The infinite flat band behind the electron–phonon kink

Result under examination

An electron coupled to one Einstein mode of energy Ω₀ has, at zero temperature and for a constant density of states on an infinite energy axis,

  Re Σ(ω) = −(λΩ₀/2) ln|(Ω₀ + ω)/(Ω₀ − ω)|
  |Im Σ(ω)| = πλΩ₀/2 for |ω| > Ω₀, and 0 for |ω| < Ω₀
  m*/m = 1 + λ

Here ω is the electron energy measured from the Fermi energy, so photoemission probes ω < 0. Σ is the retarded self-energy, m is the mass without phonons, and λ = 2∫ α²F(Ω)/Ω dΩ. The Einstein mode has α²F(Ω) = (λΩ₀/2) δ(Ω − Ω₀). This page drops one assumption: that the band has no edges.

Where the assumption enters

We keep the other premises: zero temperature, no vertex corrections, a coupling independent of momentum and energy, and a bare electron propagator inside Σ. The results below are therefore of first order in λ. Let ν(ε) be the density of states divided by its value at the Fermi energy. Then

  Σ(ω) = (λΩ₀/2) ∫ dε ν(ε) [θ(ε)/(ω − ε − Ω₀ + i0) + θ(−ε)/(ω − ε + Ω₀ + i0)]

The first term scatters through empty states, the second through occupied ones. Since Σ does not depend on momentum, m*/m = 1 + λ_eff, where λ_eff = −d Re Σ/dω at ω = 0. Differentiating under the integral gives

  λ_eff = λ ∫ dε ν(ε) w(ε), with w(ε) = Ω₀ / [2(|ε| + Ω₀)²]

The weight w integrates to 1 over the whole axis. Setting ν = 1 everywhere therefore gives λ_eff = λ. This is the step that uses the infinite flat band.

The correction

Now let ν = 1 only between −B and A, and ν = 0 outside. The mass enhancement loses the weight beyond the two edges:

  λ_eff = λ(1 − r), with r = (Ω₀/2) [1/(A + Ω₀) + 1/(B + Ω₀)]

To first order in Ω₀ this is

  r ≈ (Ω₀/2)(1/A + 1/B)

The first-order form overestimates r, because 1/A > 1/(A + Ω₀), and likewise for B.

The same integral gives the real part for −(B + Ω₀) < ω < A + Ω₀:

  Re Σ(ω) = −(λΩ₀/2) { ln|(Ω₀ + ω)/(Ω₀ − ω)| − ln[(B + Ω₀ + ω)/(A + Ω₀ − ω)] }

We absorb the constant Re Σ(0) into the chemical potential, so that ε = 0 stays on the Fermi surface. The added logarithm is smooth at ω = ±Ω₀, so the kink stays at the mode energy.

The imaginary part keeps its step height πλΩ₀/2. On the photoemission side the plateau now ends at ω = −(B + Ω₀), and on the empty side at ω = A + Ω₀. The Kramers–Kronig relation connects the two findings:

  λ_eff = (1/π) ∫ dω |Im Σ(ω)|/ω²

Cutting off the plateaus removes the fraction r from this integral.

Size for H-covered W(110)

We model the surface as one band coupled to a vibration of the adsorbed hydrogen. All parameters are assumed: mode energy Ω₀ = 150 meV, lower band edge B = 0.8 eV below the Fermi energy, upper edge A = 2 eV above it, and λ = 0.4. The numbers below belong to this model.

  Loss from the lower edge: 7.89 % of λ
  Loss from the upper edge: 3.49 % of λ
  Total loss r: 11.4 %
  First-order estimate of r: 13.1 %
  λ_eff: 0.354
  m*/m: 1.35 instead of 1.400

The nearer edge costs more. The percentages do not depend on λ, because r contains only energies.

The plot below shows the total loss r against the mode energy Ω₀, with the band edges held at B = 0.8 eV and A = 2 eV. The full result bends away below the first-order line as Ω₀ grows. At the model's mode energy of 150 meV, marked by the vertical line, the two differ by 1.7 percentage points.

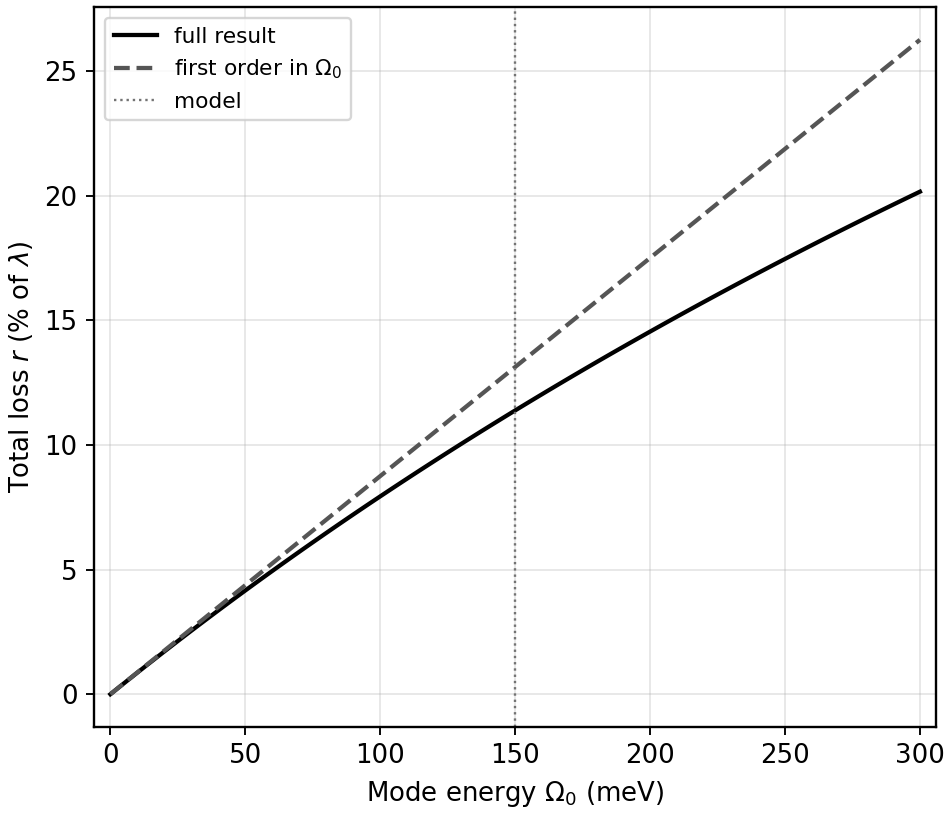

At 100 meV below the Fermi energy, the infinite band gives Re Σ = 48.3 meV. With the edges, Re Σ(ω) − Re Σ(0) is 43.6 meV. The positive sign means that the occupied state is moved towards the Fermi energy, and the edges weaken this shift.

What to do with a fit

Within these premises, the step and the slope give different numbers:

1. The step height s in |Im Σ| gives the coupling itself, λ = 2s/(πΩ₀). In the model s = 94.2 meV.
2. The slope of Re Σ at the Fermi energy gives λ_eff. Divide it by 1 − r to recover λ.

If the slope is read with the infinite-band formula, the model's λ comes out as 0.354 instead of 0.4. The mass enhancement itself needs no such repair: m*/m = 1 + λ_eff follows directly from the slope.